The curves model a resist film, poly(4-hydroxystyrene) with tert-butoxycarbonyl protecting groups, heated without acid at a constant rate $\beta$. Loss of the groups is taken as first order, with a chosen, not measured, barrier $E$ and prefactor.

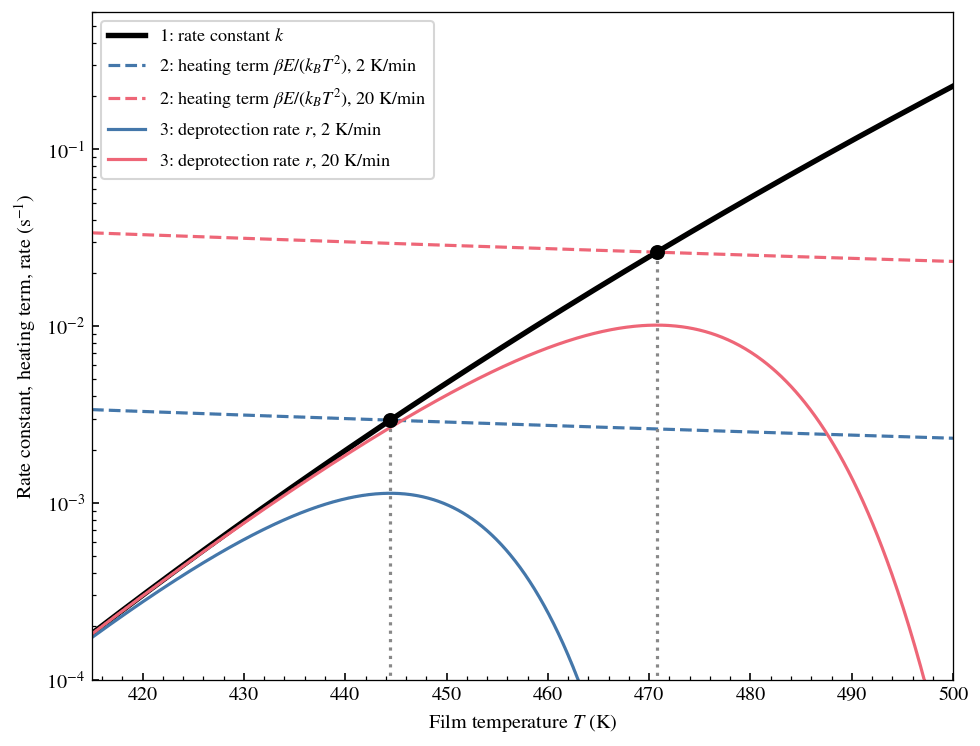

1. **At the left edge, the solid curves nearly merge.** The deprotection rate is $r=ku$, where $u$ is the fraction of groups still protected. Little has reacted yet, so $r\approx k$. On this logarithmic axis, the vertical gap below black measures $u$ directly.

2. **Blue leaves black first.** The slower run spends ten times as long in each kelvin, so it has used up more groups by any given temperature.

3. **Each dotted line joins a crossing to a summit.** The dashed curve is the fractional growth of $k$ per second due to heating. Black, besides being $k$, is the fractional loss of groups per second. While dashed lies above black, heating wins and $r$ rises; beyond the crossing, depletion wins.

4. **From black dot to summit, the drop is the same in both runs.** It is about 0.4 of a decade, so $u\approx10^{-0.4}\approx0.4$: some 60% of the groups have gone. The accumulated reaction $\int k\,dt$ is roughly $k$ divided by its fractional growth rate. At a crossing that ratio is one, which puts $u$ near $e^{-1}$ at either heating rate.

5. **The dashed curves lie a decade apart, but the summits are close in temperature.** Black is so steep that a small shift restores the balance. That shift therefore measures the barrier. Read $T_1$ and $T_2$ at the feet of the dotted lines, slower run first. Since $k$ at each peak equals the heating term, which scales as $\beta/T^2$,

$$E=k_B\,\frac{\ln\left(10\,T_1^2/T_2^2\right)}{1/T_1-1/T_2}.$$

With $k_B=8.617\times10^{-5}$ eV/K, your two readings should give about 1.5 eV, the barrier built into the black curve. Neither the height of a peak nor the prefactor was needed.